# Appendix A. Optimum hydride pressure under competitive adsorption: a two-site model

## A.1 The model

A GaAs(001) surface growing from triethylgallium and tertiarybutylarsine is represented by two equivalent neighbouring adsorption sites at a fixed temperature. Triethylgallium is the metal alkyl: it has the partial pressure $p_M$ at the surface and supplies a gallium-bearing adsorbate M. Tertiarybutylarsine takes the role of the hydride: it has the partial pressure $p_V$ and supplies an arsenic-bearing adsorbate V. Four premises define the model.

1. **Competition.** Each site is empty (0), holds one M or holds one V.
2. **Exchange with the gas.** An adsorbed M desorbs with rate constant $d_M$ and an adsorbed V with rate constant $d_V$. An empty site takes up M at the rate $d_MK_Mp_M$ and V at the rate $d_VK_Vp_V$, which defines the adsorption equilibrium constants $K_M$ and $K_V$. None of these rates depends on the state of the other site.
3. **Reaction.** When one site holds M and the other V, the two react irreversibly with rate constant $k$. One GaAs unit joins the crystal, the by-products leave at once, and two empty sites equivalent to the original ones remain.
4. **Stationarity.** The pressures are positive and constant, and every step is a memoryless random event with a constant, positive rate.

A single site cannot hold both partners, so the pair is the smallest system on which the reaction of premise 3 can occur. The reduced pressures and their sum with unity are written

$$a=K_Mp_M,\qquad b=K_Vp_V,\qquad S=1+a+b .$$

Let $P_{ij}$ be the stationary probability that the first site is in state $i$ and the second in state $j$. Each of the nine states can be reached from every other, so the stationary distribution is unique. It therefore shares the symmetry of the two sites, which leaves six unknowns: $P_{00}$, $P_{MM}$, $P_{VV}$ and

$$x=P_{M0}=P_{0M},\qquad y=P_{V0}=P_{0V},\qquad z=P_{MV}=P_{VM}.$$

The growth rate $R$ is defined as the number of GaAs units formed per site and per unit time. The pair is in a reactive state with probability $2z$ and contains two sites, so $R=kz$.

## A.2 Solution in closed form

Equating the probability flow out of each state to the flow into it gives

$$
\begin{aligned}
2d_MP_{MM}&=2d_Ma\,x,\\
2d_VP_{VV}&=2d_Vb\,y,\\
(d_M+d_Ma+d_Vb)\,x&=d_Ma\,P_{00}+d_MP_{MM}+d_Vz,\\
(d_V+d_Ma+d_Vb)\,y&=d_Vb\,P_{00}+d_VP_{VV}+d_Mz,\\
(d_M+d_V+k)\,z&=d_Vb\,x+d_Ma\,y .
\end{aligned}
\tag{A1}
$$

The balance of the empty pair follows from these five because total probability is conserved. The first two lines give $P_{MM}=ax$ and $P_{VV}=by$, and the next two then reduce to

$$(d_M+d_Vb)\,x=d_Ma\,P_{00}+d_Vz,\qquad (d_V+d_Ma)\,y=d_Vb\,P_{00}+d_Mz .$$

Define a number $w$ by $ab\,P_{00}=(1+w)z$. In terms of it,

$$x=\frac{z}{b}\,(1+w\lambda_M),\qquad y=\frac{z}{a}\,(1+w\lambda_V), \tag{A2}$$

where

$$\lambda_M=\frac{d_M}{d_M+d_Vb},\qquad \lambda_V=\frac{d_V}{d_V+d_Ma}.$$

When (A2) is inserted into the last line of (A1), the terms $(d_M+d_V)z$ cancel and leave

$$w=\frac{k}{d_V\lambda_M+d_M\lambda_V}. \tag{A3}$$

The normalisation reads $P_{00}+(2+a)x+(2+b)y+2z=1$. After multiplication by $ab/z$, the terms free of $w$ add up to $1+a(2+a)+b(2+b)+2ab=S^2$. The growth rate of the pair is therefore

$$R=\frac{k\,ab}{S^2+wB},\qquad B=1+a(2+a)\lambda_M+b(2+b)\lambda_V . \tag{A4}$$

This holds for all positive values of $k$, $d_M$ and $d_V$.

## A.3 The site-blocking law and its maximum

The slow-reaction limit is defined by $k/d_M\to0$ and $k/d_V\to0$ at fixed $a$ and $b$. In this limit $w\to0$, and the probabilities factorise as $P_{ij}=\theta_i\theta_j$ with the Langmuir coverages

$$\theta_0=\frac1S,\qquad \theta_M=\frac aS,\qquad \theta_V=\frac bS .$$

Equation (A4) becomes the site-blocking law

$$R_0=k\,\theta_M\theta_V=\frac{k\,ab}{(1+a+b)^2}. \tag{A5}$$

At fixed metal-alkyl pressure its slope is

$$\frac{\partial R_0}{\partial b}=\frac{k\,a\,(1+a-b)}{(1+a+b)^3},$$

which is positive for $b<1+a$ and negative for $b>1+a$. The rate thus has a single maximum, with position and height

$$\boxed{\,b_0^*=1+a,\qquad R_0^*=\frac{k\,a}{4(1+a)}\,} \tag{A6}$$

The two factors in the height have separate origins. Of the sites that do not hold V, the fraction $a/(1+a)$ hold M, whatever the value of $b$. Hence

$$R_0=k\,\frac{a}{1+a}\,\theta_V(1-\theta_V).$$

Raising the hydride pressure supplies one reaction partner through $\theta_V$ and removes room for the other through $1-\theta_V$. The product of the two reaches its largest value, $1/4$, when V occupies half the sites.

In terms of pressures, the optimum and the corresponding V/III ratio at the surface are

$$p_{V,0}^*=\frac{1+K_Mp_M}{K_V},\qquad \frac{p_{V,0}^*}{p_M}=\frac{K_M}{K_V}+\frac{1}{K_Vp_M}. \tag{A7}$$

The optimum ratio falls towards $K_M/K_V$ as $p_M$ grows, while $R_0^*$ rises towards $k/4$. There is no maximum with respect to both pressures at once, since by symmetry it would require $b=1+a$ and $a=1+b$ together.

With the scaled hydride pressure $\xi=b/(1+a)$, the curves for all metal-alkyl pressures coincide:

$$\frac{R_0}{R_0^*}=\frac{4\xi}{(1+\xi)^2}=\frac{1}{\cosh^2\left(\tfrac12\ln\xi\right)}. \tag{A8}$$

The peak is symmetric on a logarithmic pressure axis. Because $1-R_0/R_0^*=(1-\xi)^2/(1+\xi)^2$, the rate exceeds a fraction $f$ of its maximum for $\xi_-<\xi<\xi_+$, where

$$\xi_\pm=\frac{1\pm\sqrt{1-f}}{1\mp\sqrt{1-f}}. \tag{A9}$$

## A.4 Comparison with the general statement

The general statement concerns a lattice of $N$ equivalent sites, each with $\nu$ neighbours, where $N$ is any finite number. Let premises 1, 2 and 4 hold on this lattice, and let each neighbouring MV pair react as in premise 3 with rate constant $k/\nu$. For $k=0$ the sites are independent, and the stationary distribution is the product of the single-site coverages $\theta_i$. That distribution is the unique solution of a finite linear system whose coefficients are continuous in $k$, so the stationary distribution tends to it in the slow-reaction limit.

The lattice has $N\nu/2$ neighbouring pairs, each reactive with probability $2\theta_M\theta_V$ in this limit. The rate per site is

$$\frac1N\cdot\frac{N\nu}{2}\cdot\frac{k}{\nu}\cdot2\theta_M\theta_V=k\,\theta_M\theta_V ,$$

which is (A5) again. The two-site model is the case $N=2$, $\nu=1$. It gives the same rate law and the same optimum (A6) as any larger lattice of this kind, because the reaction involves two sites and the limiting distribution has no correlations between sites.

The role of competition follows from changing premise 1. If the first site accepts M alone and the second V alone, the reactive state has the limiting probability $ab/[(1+a)(1+b)]$. Its derivative with respect to $b$ is $a/[(1+a)(1+b)^2]$, which is positive, so the rate then saturates without passing through a maximum.

## A.5 The pair at a finite reaction rate

### Bounds for arbitrary desorption constants

Let $d$ be the smaller of $d_M$ and $d_V$, and put $u=k/d$. Equation (A3) gives $w\le u/(\lambda_M+\lambda_V)$, and the definition of $B$ gives

$$S^2(\lambda_M+\lambda_V)-B=\left[(1+b)^2+2ab\right]\lambda_M+\left[(1+a)^2+2ab\right]\lambda_V-1 .$$

If $d_V\le d_M$, then $\lambda_M\ge1/(1+b)$ and the first term on the right exceeds unity. If $d_M\le d_V$, then $\lambda_V\ge1/(1+a)$ and the second term does. In either case the right side is positive, so $0<wB<uS^2$ and

$$\frac{R_0}{1+u}<R<R_0 \tag{A10}$$

at all pressures. The rate $R$ therefore vanishes as $b\to0$ and as $b\to\infty$, and it attains a largest value $R^*$ at some $b^*$ in between. From $R_0(b^*)>R^*\ge R(1+a)>R_0^*/(1+u)$ and (A8) it follows that

$$\frac{1}{1+u}<\frac{R^*}{R_0^*}<1,\qquad \left|\ln\frac{b^*}{1+a}\right|<2\,\operatorname{arsinh}\sqrt u . \tag{A11}$$

Both the height and the position of the maximum thus converge to (A6) as $u\to0$, uniformly in $a$.

### Equal desorption constants

For $d_M=d_V=d$, write $A=1+a$, so that $\lambda_M=1/(1+b)$ and $\lambda_V=1/A$. Equation (A4) becomes

$$R=\frac{k\,ab}{(A+b)^2+uQ},\qquad Q=A^2+(2-A)\,b+b^2-\frac{A^2}{1+A+b}. \tag{A12}$$

Differentiation at fixed $a$ gives

$$\frac{\partial R}{\partial b}=\frac{k\,a\,(1+u)\,G(b)}{\left[(A+b)^2+uQ\right]^2},\qquad G(b)=A^2-b^2-\eta A^2h(b),$$

with

$$\eta=\frac{u}{1+u},\qquad h(b)=\frac{1+A+2b}{(1+A+b)^2}.$$

Since $h'(b)=-2b/(1+A+b)^3$, the function $h$ decreases from $h(0)=1/(1+A)$ while staying positive. The slope $G'(b)=-2b\,[1-\eta A^2/(1+A+b)^3]$ is negative, and $G(0)>0>G(A)$. There is consequently a single maximum, fixed by

$$\left(\frac{b^*}{A}\right)^2=1-\eta\,h(b^*). \tag{A13}$$

The limits on $h$ confine it to

$$\sqrt{1-\frac{\eta}{2+a}}<\frac{b^*}{1+a}<1 . \tag{A14}$$

As $\eta<1$, the optimum pressure for equal desorption constants stays above $1/\sqrt2$ of the value (A7), however fast the reaction is.

For small $u$, putting $b^*=A$ on the right of (A13) gives the first-order shift. The first-order change of the height follows from (A12) at $b=A$, because $R_0$ is stationary there:

$$
\begin{aligned}
\frac{b^*}{1+a}&=1-\frac{4+3a}{2(3+2a)^2}\,u+O(u^2),\\
\frac{R^*}{R_0^*}&=1-\frac14\left[1+\frac{2}{1+a}-\frac{1}{3+2a}\right]u+O(u^2).
\end{aligned}
\tag{A15}
$$

## A.6 Numerical example

The assumed parameters are $K_M$ = 2 Pa⁻¹, $K_V$ = 0.1 Pa⁻¹, $k$ = 2 s⁻¹ and $d_M=d_V$ = 200 s⁻¹. All results below belong to the model with these parameters and are not properties of GaAs or of the two precursors. Equations (A6) and (A7) give the following optima at four triethylgallium pressures.

| $p_M$ (Pa) | $a$ | $p_{V,0}^*$ (Pa) | $p_{V,0}^*/p_M$ | $R_0^*$ (s⁻¹) |
|---|---|---|---|---|
| 0.1 | 0.2 | 12 | 120 | 0.0833 |
| 0.3 | 0.6 | 16 | 53.3 | 0.188 |
| 1 | 2.0 | 30 | 30 | 0.333 |
| 3 | 6.0 | 70 | 23.3 | 0.429 |

From here on the triethylgallium pressure is fixed at 1 Pa. At the optimum the coverages are $\theta_V=1/2$, $\theta_M$ = 0.333 and $\theta_0$ = 0.167. By (A9), the rate exceeds the fraction $f$ = 0.9 of its maximum for tertiarybutylarsine pressures between 15.6 Pa and 57.7 Pa. At ten times the optimum pressure, or at a tenth of it, (A8) gives 0.331 of the maximum rate.

The next table gives the maximum of the full two-site rate from (A12) and (A13), together with the lower bound on its position from (A14). The first row uses the value of $k$ assumed above, and the others use three larger assumed values with the remaining parameters unchanged.

| $k$ (s⁻¹) | $u$ | $p_V^*=b^*/K_V$ (Pa) | Lower bound (Pa) | $R^*$ (s⁻¹) | $R^*/R_0^*$ |
|---|---|---|---|---|---|
| 2 | 0.01 | 29.97 | 29.96 | 0.332 | 0.996 |
| 20 | 0.10 | 29.72 | 29.66 | 3.21 | 0.963 |
| 200 | 1.00 | 28.41 | 28.06 | 24.2 | 0.725 |
| 2000 | 10.00 | 26.99 | 26.37 | 69.7 | 0.209 |

In the first row the position lies 0.10 % and the height 0.38 % below the site-blocking values. These shifts agree with (A15), whose coefficients of $-u$ are 0.102 and 0.381. In the last row the position lies 10 % below the site-blocking value and the height 79 % below it. In all four rows the finite reaction rate changes the height by a larger fraction than the position.

The downward shift of the position was derived for equal desorption constants, and unequal ones can reverse it. Take $k$ = 2 s⁻¹ and $d_M$ = 200 s⁻¹ with an assumed $d_V$ = 2 s⁻¹, keeping $K_M$ and $K_V$ unchanged, so that $u$ = 1. Maximising (A4) then gives $p_V^*$ = 38.7 Pa, above the site-blocking value of 30 Pa, and $R^*/R_0^*$ = 0.872. Both values lie within the bounds (A11).

The peak of the growth rate falls below that of the site-blocking law $R_0$ as $u$ grows, but stays near $p_{V,0}^*$ = 30 Pa, as the figure shows for $p_M$ = 1 Pa, with each rate divided by $R_0^*$ at the same $k$. For equal desorption constants, drawn at $u$ = 1 and 10, the maximum moves slightly to lower pressure. For $d_M$ = 200 s⁻¹ and $d_V$ = 2 s⁻¹, drawn at $u$ = 1, it moves to higher pressure instead.

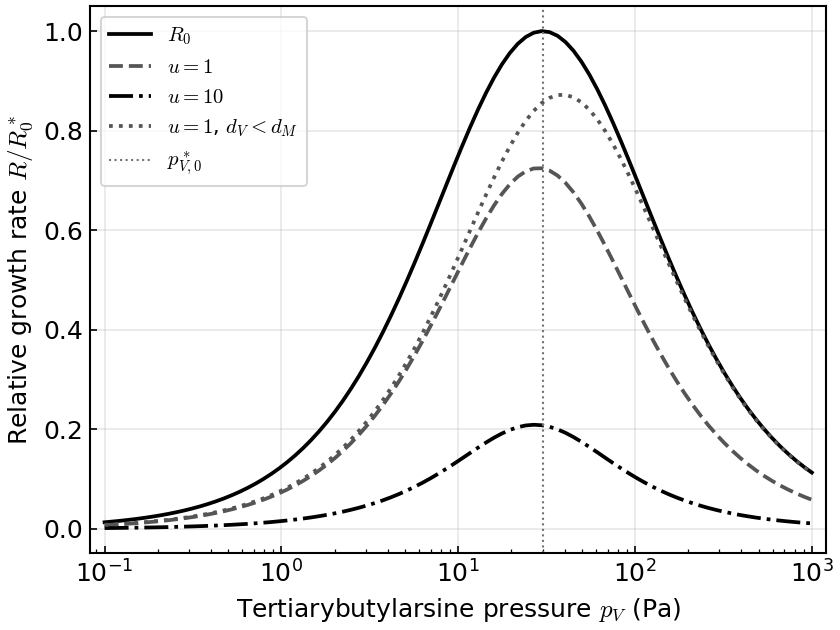

